The second-order correlation energy $E_2$ of a molecule can be obtained from two functions of a complex energy $z$: the mean-field Green's function $G_0$, with poles at the orbital energies, and the second-order self-energy $\Sigma_2$, with poles where an added or removed electron is accompanied by a particle-hole pair. One multiplies them, sums over orbitals and integrates along the vertical line $z=\mu+i\hbar\omega$. This operation is written $\mathrm{Tr}\,\Sigma_2G_0$. What does the answer owe to the choice of $\mu$? A model with a single double excitation, two electrons lifted across the gap, has just four poles to keep track of.

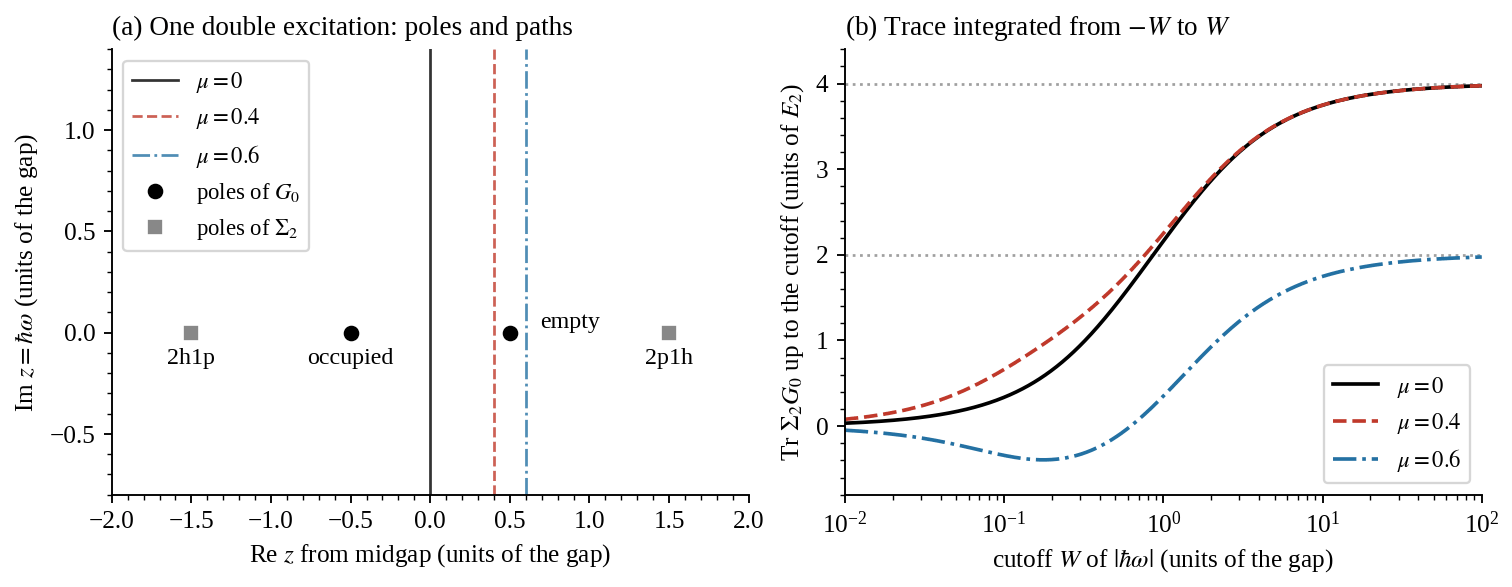

Begin with the solid line in panel (a). It has two poles on each side, and each contributes separately to the integral. If the integration stops at $|\hbar\omega|=W$, a pole at distance $d$ from the line has supplied

$$\frac{2}{\pi}\arctan\frac{W}{d}$$

in units of $E_2$. That is one half at $W=d$ and one in the end. Four poles, four shares: the black curve in panel (b) climbs to the upper dotted line, and a quarter of the trace is $E_2$. (Since $E_2$ is negative, upward in the panel means a lower energy.)

Now move the path to the dashed line. The empty level is only 0.1 away, so its share arrives at small $W$, and the red curve runs ahead of the black one. Yet the two merge. Distance from the path decides *when* a pole contributes, not how much.

The dash-dotted line adds the last element. It is just as close to the empty level, but on the other side, while $\Sigma_2$ is left unchanged. The level now counts as occupied, and its share changes sign. The other three poles hardly notice so small a shift, so the separation between the red and blue curves isolates the one pole that was crossed. Measure it at $W=10^{-1}$, where that pole has delivered half its share, positive in one case and negative in the other: the expected separation is $\tfrac12-(-\tfrac12)=1$. Measure again at the right edge, where the full share has arrived, and the separation has doubled.

The blue curve also explains its own dip. The nearby pole acts first, with the wrong sign; the three distant ones overcome it only at larger $W$. The curve then levels off as calmly as the others, but a quarter of its limit is only half of $E_2$. Extending the frequency grid cannot repair this, because the integral has converged, to the value for a different assignment of occupied and empty levels.

The trace therefore depends on $\mu$ only through the *side* on which each pole lies. Anywhere inside the gap, the path may be moved freely.